# Equivalent peak-temperature time of a solder-reflow profile

A magnetic memory cell that is programmed before soldering must keep its state through a temperature pulse. This page replaces the pulse by a hold at the peak temperature $T_p$ and derives the duration of that hold. With $\Delta$ the barrier in units of $k_BT$ and $c$ the curvature of the profile at its peak, the result is

$$
P\simeq f_0\,t_{\rm eff}\,e^{-\Delta(T_p)},\qquad
t_{\rm eff}=\sqrt{\frac{2\pi}{c\,|d\Delta/dT|_{T_p}}} .
$$

The derivation also gives upper and lower bounds on $P$, which limit the error of the formula for a given profile, barrier and prefactor $f_0$.

## Premises and conventions

1. **Two states.** The cell has two magnetic states of equal energy, separated by a barrier $E_b(T)$. No field or current acts during reflow.
2. **Rate.** At temperature $T$ the cell leaves either state at the rate
$$k(T)=f_0e^{-\Delta(T)},\qquad \Delta(T)=\frac{E_b(T)}{k_BT},$$
with $T$ in kelvin and $f_0$ independent of temperature. Here $k$ is the rate in one direction. The rate follows the instantaneous temperature $T(t)$.
3. **Failure.** $P$ is the probability that a cell written with certainty before reflow is in the opposite state afterwards.
4. **Profile.** In a window $|s|\le w$ around the peak, with $s=t-t_p$,
$$T=T_p-\tfrac12cs^2,\qquad c>0 .$$
The window reaches down to $T_p-D$, where $D=cw^2/2$. Outside it the profile lasts a total time $t_{\rm out}$ and stays at or below $T_p-D$.
5. **Barrier.** $\Delta$ decreases with $T$ at all temperatures reached. Between $T_p-D$ and $T_p$ it is twice continuously differentiable with $0\le\Delta''\le M$. At the peak, $b\equiv|\Delta'(T_p)|=-\Delta'(T_p)>0$.

Primes on $\Delta$ denote derivatives with respect to $T$, and $\Delta_p\equiv\Delta(T_p)$.

## Step 1: from the rate to the failure probability

Let $p(t)$ be the probability of the wrong state at time $t$. It gains from the written state and loses by hops back:

$$
\frac{dp}{dt}=k(1-p)-kp=k(1-2p),\qquad p=0\ \text{at the start}.
$$

Hence $1-2p$ obeys $\tfrac12\,d(1-2p)/dt=-k(1-2p)$ and starts at 1. Integration over the whole profile gives

$$
P=\tfrac12\left(1-e^{-(K+K)}\right),\qquad K=\int k(T(t))\,dt .
$$

For $x\ge0$, $x-x^2/2\le1-e^{-x}\le x$. With $x=K+K$, half of this inequality reads

$$
K-K^2\le P\le K .
$$

So $P$ differs from $K$ by at most the fraction $K$ of $K$. This is the precise meaning of a small failure probability here.

## Step 2: definition of the equivalent time

A hold at $T_p$ for a time $t_h$ has $K=f_0e^{-\Delta_p}t_h$. Since $P$ increases strictly with $K$, the hold and the profile give the same $P$ when their values of $K$ agree. The equivalent time is therefore

$$
t_{\rm eq}=\frac{K}{f_0e^{-\Delta_p}}
=\int e^{-[\Delta(T(t))-\Delta_p]}\,dt .
$$

The prefactor $f_0$ has cancelled: $t_{\rm eq}$ depends on the shape of the profile and on differences of $\Delta$. What remains is to evaluate this integral.

## Step 3: expansion at the peak

Let $x=T_p-T\ge0$ be the distance below the peak temperature. Taylor's theorem with remainder gives, inside the window,

$$
\Delta(T)-\Delta_p=bx+\tfrac12\Delta''(\xi)x^2
$$

for some $\xi$ between $T$ and $T_p$. The first term is not negative, because $\Delta'(T_p)<0$ and $T-T_p\le0$. With $0\le\Delta''\le M$ and $x=cs^2/2$,

$$
\frac{bc\,s^2}{2}\le\Delta(T(t))-\Delta_p\le\frac{bc\,s^2}{2}+\frac{Mc^2s^4}{8}.
$$

The temperature is quadratic in time and $\Delta$ is linear in temperature to leading order, so the integrand is a Gaussian in time to leading order.

## Step 4: the Gaussian integral

For $a>0$, $\int_{-\infty}^{\infty}e^{-as^2/2}ds=\sqrt{2\pi/a}$. Setting $a=bc$ defines

$$
t_{\rm eff}=\int_{-\infty}^{\infty}e^{-bcs^2/2}\,ds=\sqrt{\frac{2\pi}{bc}} .
$$

The units agree: $b$ is in $\mathrm{K^{-1}}$ and $c$ in $\mathrm{K\,s^{-2}}$, so $t_{\rm eff}$ is in seconds.

## Step 5: bounds on the replacement

**Upper bound.** Inside the window the lower estimate of the exponent applies, and extending the Gaussian to all times can only increase its integral. The window thus contributes at most $t_{\rm eff}$. Outside, $T\le T_p-D$, and because $\Delta$ decreases with $T$,

$$
\Delta(T)-\Delta_p\ge\Delta(T_p-D)-\Delta_p\ge bD .
$$

The outer part therefore contributes at most $t_{\rm out}e^{-bD}$.

**Lower bound.** The outer part is not negative and may be dropped. In the window, the upper estimate of the exponent and $e^{-z}\ge1-z$ give

$$
t_{\rm eq}\ge\int_{-w}^{w}e^{-bcs^2/2}\left(1-\frac{Mc^2s^4}{8}\right)ds .
$$

The first term is $t_{\rm eff}\,\mathrm{erf}\!\left(w\sqrt{bc/2}\right)=t_{\rm eff}\,\mathrm{erf}\sqrt{bD}$. In the second, extending the integral to all times increases the amount subtracted, which keeps the inequality valid. With

$$
\int_{-\infty}^{\infty}s^4e^{-as^2/2}ds=\frac{3}{a^2}\sqrt{\frac{2\pi}{a}},\qquad a=bc,
$$

the subtracted amount is $t_{\rm eff}\cdot3M/(8b^2)$; the curvature $c$ cancels in the ratio to $t_{\rm eff}$.

**Together,**

$$
1-\eta_-\le\frac{t_{\rm eq}}{t_{\rm eff}}\le1+\eta_+,
$$

$$
\eta_-=\mathrm{erfc}\sqrt{bD}+\frac{3M}{8b^2},\qquad
\eta_+=\frac{t_{\rm out}}{t_{\rm eff}}e^{-bD}.
$$

These bounds also show in which limit the ratio tends to 1. Fix the profile and multiply $\Delta(T)$ by a factor $\Lambda$. Then $b$ and $M$ grow as $\Lambda$, and $t_{\rm eff}$ falls as $\Lambda^{-1/2}$. So $M/b^2$ falls as $1/\Lambda$, while $\mathrm{erfc}\sqrt{bD}$ and $\eta_+$ vanish because of their exponential decay. Hence $t_{\rm eq}/t_{\rm eff}\to1$ as $\Lambda\to\infty$.

## Step 6: the result

Write $K_0=f_0t_{\rm eff}e^{-\Delta_p}$. Then $K=K_0\,t_{\rm eq}/t_{\rm eff}$, and Steps 1 and 5 combine, for $\eta_-<1$, into

$$
K_0(1-\eta_-)(1-K_0)\le P\le K_0(1+\eta_+).
$$

For the left side, $P$ increases with $K$, so it is at least its value at $K_0(1-\eta_-)$. Step 1 bounds that value from below by $K_0(1-\eta_-)[1-K_0(1-\eta_-)]$, which is no smaller than the expression shown. When $K_0$, $\eta_-$ and $\eta_+$ are all small compared with 1,

$$
\boxed{P\simeq f_0\sqrt{\frac{2\pi}{c\,|\Delta'(T_p)|}}\;e^{-\Delta(T_p)}}
$$

## Reading the result

**As a time near the peak.** The parabola spends a time $\tau=\sqrt{8\delta/c}$ within $\delta$ of its maximum, provided $\delta\le D$. This follows from setting $c(\tau/2)^2/2=\delta$. Equating $\tau$ to $t_{\rm eff}$ gives

$$
\delta_*=\frac{\pi}{4b}.
$$

So, if $\delta_*\le D$, $t_{\rm eff}$ is the time the profile spends within $\delta_*$ of its peak. A steeper $\Delta(T)$ narrows this band.

**Repeated reflow.** If the cell is not rewritten between passes, the integrals $K$ add. For $n$ identical passes, $K$ is $n$ times its single-pass value, and $P\simeq nK_0$ as long as $nK_0$, $\eta_-$ and $\eta_+$ are small.

**Required barrier.** The upper bound guarantees $P\le P_{\max}$ for one pass if

$$
\Delta(T_p)\ge\ln\frac{f_0t_{\rm eff}(1+\eta_+)}{P_{\max}} .
$$

The barrier that enters on the left is the one at the peak temperature.

## The slope must include the change of the barrier

Differentiating $\Delta=E_b/(k_BT)$ gives, for decreasing $\Delta$,

$$
|\Delta'|=\frac{E_b-T\,dE_b/dT}{k_BT^2}.
$$

When the barrier falls on heating, both terms in the numerator are positive. As a model, take a barrier that falls linearly and vanishes at $T_0>T_p$:

$$
E_b=E_0\left(1-\frac{T}{T_0}\right),\qquad
\Delta=\frac{E_0}{k_B}\left(\frac1T-\frac1{T_0}\right).
$$

Its derivatives give

$$
b=\frac{E_0}{k_BT_p^2},\qquad \Delta''=\frac{2E_0}{k_BT^3}>0 .
$$

Thus premise 5 holds, and since $\Delta''$ falls with $T$, the bound is $M=\Delta''(T_p-D)$. Leaving out $dE_b/dT$ would replace $E_0$ in $b$ by $E_b(T_p)$ and multiply $t_{\rm eff}$ by $(1-T_p/T_0)^{-1/2}$.

The model also gives the effect of a peak that is too hot. Shift the whole profile up by $\theta$, with $T_p+\theta<T_0$, and keep $c$ fixed. Since $t_{\rm eff}\propto T_p$ in this model,

$$
\frac{K_0(T_p+\theta)}{K_0(T_p)}=\left(1+\frac{\theta}{T_p}\right)
\exp\left[\frac{E_0}{k_B}\left(\frac1{T_p}-\frac1{T_p+\theta}\right)\right].
$$

The first factor comes from the equivalent time, the second from the barrier.

## Numerical illustration: lead-free SnAgCu reflow

The reflow profile peaks at 260 °C, which is 533.15 K. The cell is a model cell with the linear barrier above. The remaining inputs are assumed:

| Assumed quantity | Value |
|---|---|
| Time $\tau$ within $\delta$ of the peak | 30 s |
| Temperature band $\delta$ | 5 K |
| Depth $D$ of the parabolic window | 40 K |
| Time $t_{\rm out}$ outside the window | 300 s |
| Attempt frequency $f_0$ | 10⁹ s⁻¹ |
| Reference temperature | 300 K |
| $\Delta$ at the reference temperature | 110 |
| Temperature $T_0$ at which the barrier vanishes | 900 K |

**Profile.** The curvature is $c=8\delta/\tau^2$ = 0.0444 K/s².

**Barrier.** The value of $\Delta$ at the reference temperature fixes $E_0$ = 4.27 eV. At the peak, $\Delta_p$ = 37.8 and $b$ = 0.174 K⁻¹.

**Equivalent time.** The formula gives $t_{\rm eff}$ = 28.5 s, the time spent within $\delta_*$ = 4.51 K of the peak. Direct numerical integration over the parabolic window, with the full $\Delta(T)$ of the model, gives 28.3 s. Omitting $dE_b/dT$ from the slope would multiply $t_{\rm eff}$ by 1.57.

Step 4 integrates the Gaussian $e^{-bcs^2/2}$ in place of the full integrand $e^{-[\Delta(T(t))-\Delta_p]}$; the figure shows both for the model cell, with the peak at 260 °C and $c$ = 0.0444 K/s². The two curves nearly coincide. The vertical lines are $t_{\rm eff}$ = 28.5 s apart, and a rectangle of height 1 between them, the hold at $T_p$, has the same area as the whole Gaussian.

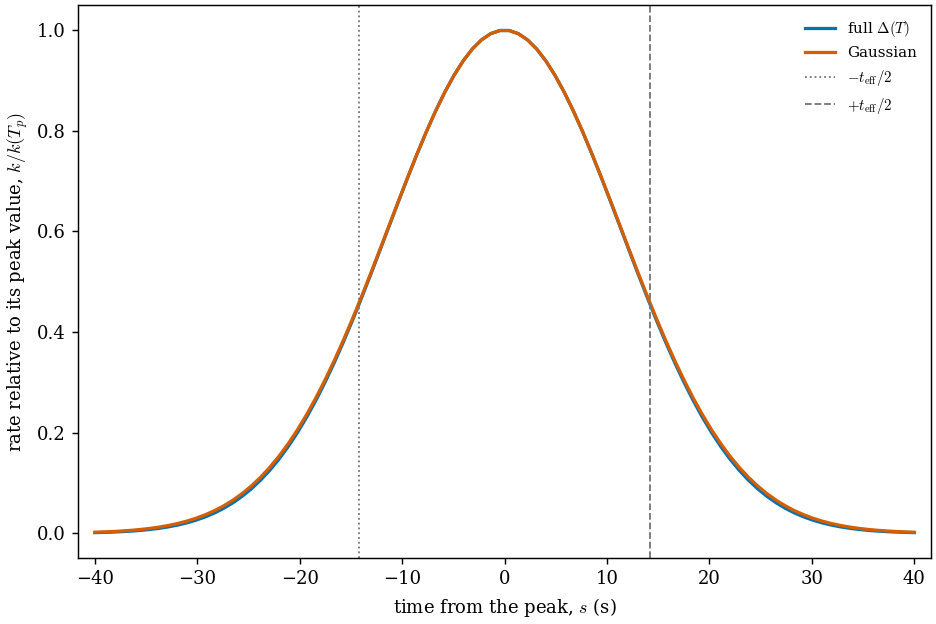

**Overshoot.** If the whole profile runs hotter by an assumed 5 K, $K_0$ is multiplied by 2.39.

**Failure probability.** For one pass at the intended peak temperature, $P\simeq f_0t_{\rm eff}e^{-\Delta_p}$ = 1.04 × 10⁻⁶ per cell. The error terms are $\eta_-$ = 1.0 % and $\eta_+$ = 0.99 %. They place $P$ between 1.034 × 10⁻⁶ and 1.055 × 10⁻⁶ for this model.